APPENDIX: THRESHOLD CURRENT FOR SPIN-ORBIT-TORQUE SWITCHING OF A PERPENDICULAR MAGNET

1. Premises and conventions

A round ferromagnetic dot of CoFeB lies on a β-W strip and is covered by MgO. The axis z is the film normal and points from the W to the CoFeB. The charge current density J in the W flows along x, with J > 0 for flow toward +x, and the static applied field H_x lies along the same axis. The third axis is ŷ = ẑ × x̂. The elementary charge e and the gyromagnetic ratio γ are positive numbers.

The derivation uses these premises.

(a) The dot is uniformly magnetised. Its state is a unit vector m = (m_x, m_y, m_z), its saturation magnetisation is M_s and its thickness is t_F.

(b) The energy density is

E = −μ₀M_s (H_k m_z²/2 + H_x m_x), with H_k > 0.

H_k is the net perpendicular anisotropy field: it contains the interface anisotropy and the demagnetising field of the round dot.

(c) The current acts on the magnet through a damping-like torque alone. Field-like torque, the magnetic field of the current, heating and thermal fluctuations are left out. The MgO carries no current.

(d) The spin Hall angle θ_SH is defined by what the magnet absorbs. Per unit area and time, the angular momentum available to it has magnitude ħ|θ_SH J|/(2e), and the component transverse to m is absorbed completely. The sign convention is that θ_SH J > 0 drives m toward −ŷ.

(e) The Gilbert damping constant α is positive.

(f) The current is raised slowly, so that m follows a stable static state for as long as that state exists.

(g) |H_x| < H_k. The last step of the derivation uses the stronger condition |H_x| ≪ H_k.

The state with m_z > 0 that exists at J = 0 is called "up", and its partner with m_z < 0 is called "down".

2. The torque written as a field

The magnet carries an angular momentum of magnitude M_s t_F/γ per unit area. Dividing the absorbed angular momentum by this quantity gives the rate of change of m. The part of −ŷ perpendicular to m is −[ŷ − m(m·ŷ)] = −m × (ŷ × m), so

(dm/dt)_SH = −γ [ħθ_SH J/(2e M_s t_F)] m × (ŷ × m).

A magnetic field H produces the rate −γμ₀ m × H. The spin Hall torque therefore acts as a field H_D ŷ × m with

H_D = ħθ_SH J/(2e μ₀M_s t_F).   (1)

The area of the dot has cancelled.

The energy gives the field −(1/μ₀M_s) ∂E/∂m = (H_x, 0, H_k m_z). Since ŷ × m = (m_z, 0, −m_x), the total field is

G = (H_x + H_D m_z, 0, H_k m_z − H_D m_x).   (2)

The equation of motion is

dm/dt = −γμ₀ m × G + α m × dm/dt.   (3)

To solve it for dm/dt, take the cross product of m with both sides. Because m has constant length, m·dm/dt = 0 and m × (m × dm/dt) = −dm/dt. Hence m × dm/dt = −γμ₀ m × (m × G) − α dm/dt. Inserting this in (3) gives

(1 + α²) dm/dt = −γμ₀ [m × G + α m × (m × G)].   (4)

3. Static states

The two vectors in the bracket of (4) are perpendicular to each other and have equal length. The squared length of the bracket is therefore (1 + α²)|m × G|². It vanishes exactly when m × G = 0, a condition that does not contain α. The static states are thus independent of damping.

The condition m × G = 0 means G = λm with some number λ. The y component of G is zero, so λm_y = 0. This leaves two classes.

Class I, m_y = 0. Write m = (sin θ, 0, cos θ). The vector m × G then has a y component alone, equal to m_z G_x − m_x G_z. Setting it to zero gives

cos θ (H_x + H_D cos θ) − sin θ (H_k cos θ − H_D sin θ) = 0.

The two terms in H_D add up to H_D, so

H_D = g(θ), where g(θ) = H_k sin θ cos θ − H_x cos θ.   (5)

Class II, m_y ≠ 0. Now λ = 0, so G itself vanishes. For H_D ≠ 0, equation (2) gives

m_z = −H_x/H_D and m_x = −H_k H_x/H_D².   (6)

Such states exist when m_x² + m_z² < 1. They are needed in section 7.

4. Stability of the states with m_y = 0

A static state can be followed while small deviations from it decay. To test this, let m leave the xz plane by an angle β:

m = (sin θ cos β, sin β, cos θ cos β).

The unit vectors along increasing θ and β are

e_θ = (cos θ, 0, −sin θ),
e_β = (−sin θ sin β, cos β, −cos θ sin β).

They obey m × e_θ = e_β and m × e_β = −e_θ. The components of G along them are

G_θ = H_D cos β + H_x cos θ − H_k sin θ cos θ cos β,
G_β = −sin β (H_x sin θ + H_k cos² θ cos β).

The velocity is dm/dt = cos β (dθ/dt) e_θ + (dβ/dt) e_β. With the unit of time chosen such that γμ₀/(1 + α²) becomes 1, equation (4) reads

cos β dθ/dt = G_β + αG_θ,
dβ/dt = −G_θ + αG_β.

Now expand about β = 0 and an angle θ that satisfies (5). There ∂G_θ/∂β = 0 and ∂G_β/∂θ = 0. The other two derivatives are ∂G_θ/∂θ = −P and ∂G_β/∂β = −Q, where

P = H_k cos 2θ + H_x sin θ,
Q = H_k cos² θ + H_x sin θ = P + H_k sin² θ.

The deviations δθ and δβ therefore follow

d(δθ)/dt = −αP δθ − Q δβ,
d(δβ)/dt = P δθ − αQ δβ.

The matrix of this linear system has trace −α(P + Q) and determinant (1 + α²)PQ. Both deviations decay when the trace is negative and the determinant is positive. For α > 0 this requires P > 0 and Q > 0. Since Q ≥ P, the single condition P > 0 is sufficient, and it is also necessary.

Differentiating (5) gives dg/dθ = H_k cos 2θ + H_x sin θ = P. A static state in the xz plane is therefore stable where g rises with θ, and it loses stability where g has an extremum. The value of α does not enter this condition. Damping sets how fast deviations decay, while the threshold is set by g.

5. The end of the up state

Take H_x > 0 first and define h = H_x/H_k, with 0 < h < 1. At J = 0, equation (5) reads cos θ (sin θ − h) = 0. The up state is the solution sin θ = h with cos θ > 0. There P = H_k(1 − h²) > 0, so it is stable.

With s = sin θ, the slope is P = H_k(1 + hs − 2s²). It is positive between the two roots

s± = [h ± √(h² + 8)]/4.   (7)

Both roots lie between −1 and 1 for 0 < h < 1. On the upper half of the circle, from θ = −π/2 to θ = π/2, the function g thus starts at zero, falls to a minimum at s₋, rises to a maximum at s₊ and returns to zero.

When H_D grows from zero to positive values, the up state moves along the rising part of g, from s = h to s = s₊. At s₊ it merges with an unstable static state from the falling part. For larger H_D, equation (5) has no solution with cos θ > 0. The up state ends at

H_D = H_k d(h), with d(h) = (s₊ − h) √(1 − s₊²).   (8)

This holds for every h in the stated range.

When H_D is made negative instead, the up state ends at the minimum of g. Replacing θ by −θ in (5) shows that this minimum equals −H_k d(−h), where d(−h) is formula (8) with the sign of h reversed throughout, including in s₊.

6. Small in-plane field

The function d(h) is the maximum of sin θ cos θ − h cos θ over the upper half of the circle, −π/2 < θ < π/2. At a maximum the derivative with respect to θ vanishes, so a change of h alters the maximum value through the explicit h alone:

dd/dh = −cos θ_c, where sin θ_c = s₊.   (9)

At h = 0, equation (7) gives s₊ = 1/√2, so θ_c = π/4. Hence d(0) = 1/2 and the slope there is −1/√2. For the next order, (7) gives s₊ = 1/√2 + h/4 to first order in h. Then cos θ_c = 1/√2 − h/4 to the same order. Integrating (9) from zero yields

d(h) = 1/2 − h/√2 + h²/8 + terms of higher order.   (10)

Keep the terms through first order and insert (1). The threshold magnitude is

J_c = (2e/ħ) (μ₀M_s t_F/|θ_SH|) (H_k/2 − |H_x|/√2), for |H_x| ≪ H_k.   (11)

The absolute value of H_x anticipates the symmetry shown next.

7. Polarity

Two symmetries of (5) cover the remaining cases, and both leave P unchanged.

First, replacing θ by π − θ reverses the sign of g. It exchanges up and down. For H_x > 0 the down state therefore ends at H_D = −H_k d(h) on the negative side and at H_D = +H_k d(−h) on the positive side.

Second, replacing θ by −θ and H_x by −H_x also reverses the sign of g. Reversing the in-plane field thus reverses the current that ends a given state.

By (9), d falls as h grows through zero, because cos θ_c is positive. Hence d(−h) > d(h), and each state has a lower threshold for one current direction than for the other. The lower threshold applies to the up state when H_D H_x > 0 and to the down state when H_D H_x < 0. By (1), H_D has the sign of θ_SH J. The current that removes the up state at the lower threshold is therefore

J_up = sgn(H_x θ_SH) J_c,   (12)

and the current that removes the down state is −J_up. The polarity is set by the sign of the product H_x θ_SH.

It remains to see which static states are left once the up state is gone. Take H_x > 0 and H_D > H_k d(h). In class I there is no solution with cos θ > 0, and cos θ = 0 would require H_D = 0, so m_z < 0. In class II, equation (6) gives m_z = −H_x/H_D < 0. Every static state beyond the threshold therefore has m_z < 0. If the magnet comes to rest under the current, it does so in the lower hemisphere.

For H_k d(h) < H_D < H_k d(−h) the down state is among these states and is stable. If m settles there and the current is then lowered slowly, m follows this state back to J = 0 and stays down. The static argument does not decide whether m settles in the down state or in another way. Equation (11) is the condition for losing the initial state.

8. Numerical illustration

Consider a β-W/CoFeB/MgO dot of diameter 50 nm with θ_SH = −0.3, taken in the sign convention of premise (d). The remaining parameters are assumed values of the model: M_s = 10⁶ A/m, t_F = 1 nm, μ₀H_k = 0.4 T and μ₀H_x = +0.02 T. The W strip is assumed to be as wide as the dot and 5 nm thick, with uniform current density.

The field ratio is h = 0.050. The damping-like field needed to remove the up state is, to first order,

μ₀|H_D| = μ₀(H_k/2 − H_x/√2) = 186 mT.

Equation (11) then gives

J_c = 1.88 × 10¹² A/m².

Since H_x θ_SH is negative, equation (12) gives J_up = −1.88 × 10¹² A/m². The up state is lost when the current flows toward −x, and the down state is lost at the same magnitude when it flows toward +x. In the strip this corresponds to a current of magnitude 0.471 mA.

Formula (8), without the expansion in h, gives a magnitude of 1.884 × 10¹² A/m², compared with 1.882 × 10¹² A/m² from (11). The difference is 0.068 percent. At the threshold the magnetisation is tilted by 46.0 degrees from the film normal toward +x.

For the opposite current direction, toward +x, the up state persists up to 2.17 × 10¹² A/m². Between J_c and this value, a current toward +x leaves the up state stable and removes the down state.

The plot below shows the current density magnitude at which the up state ends, as a function of μ₀H_x, for μ₀H_k = 0.4 T, θ_SH = −0.3, M_s = 10⁶ A/m and t_F = 1 nm. The thresholds for the two current directions coincide at H_x = 0 and move apart as the field grows. For flow toward −x, equation (11) follows the full result closely at small fields and falls increasingly below it at larger ones.

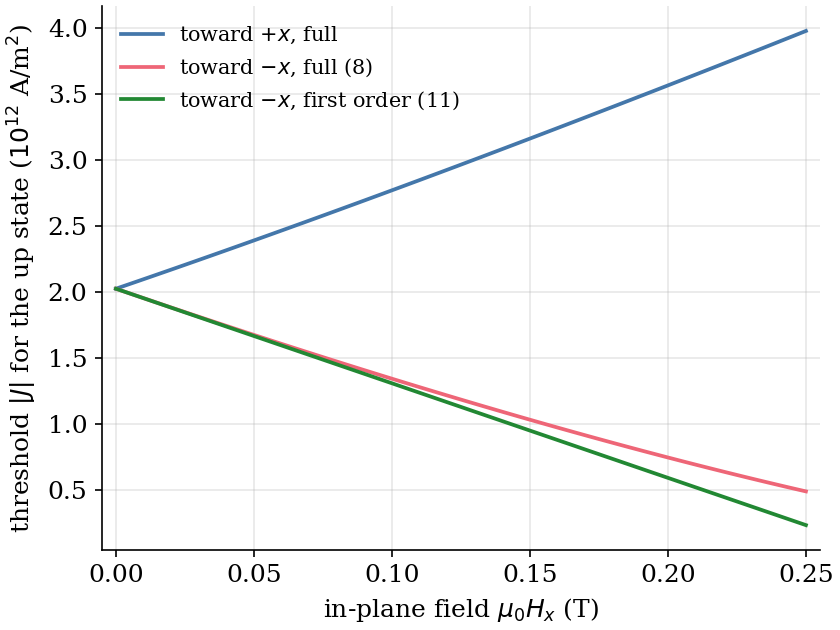

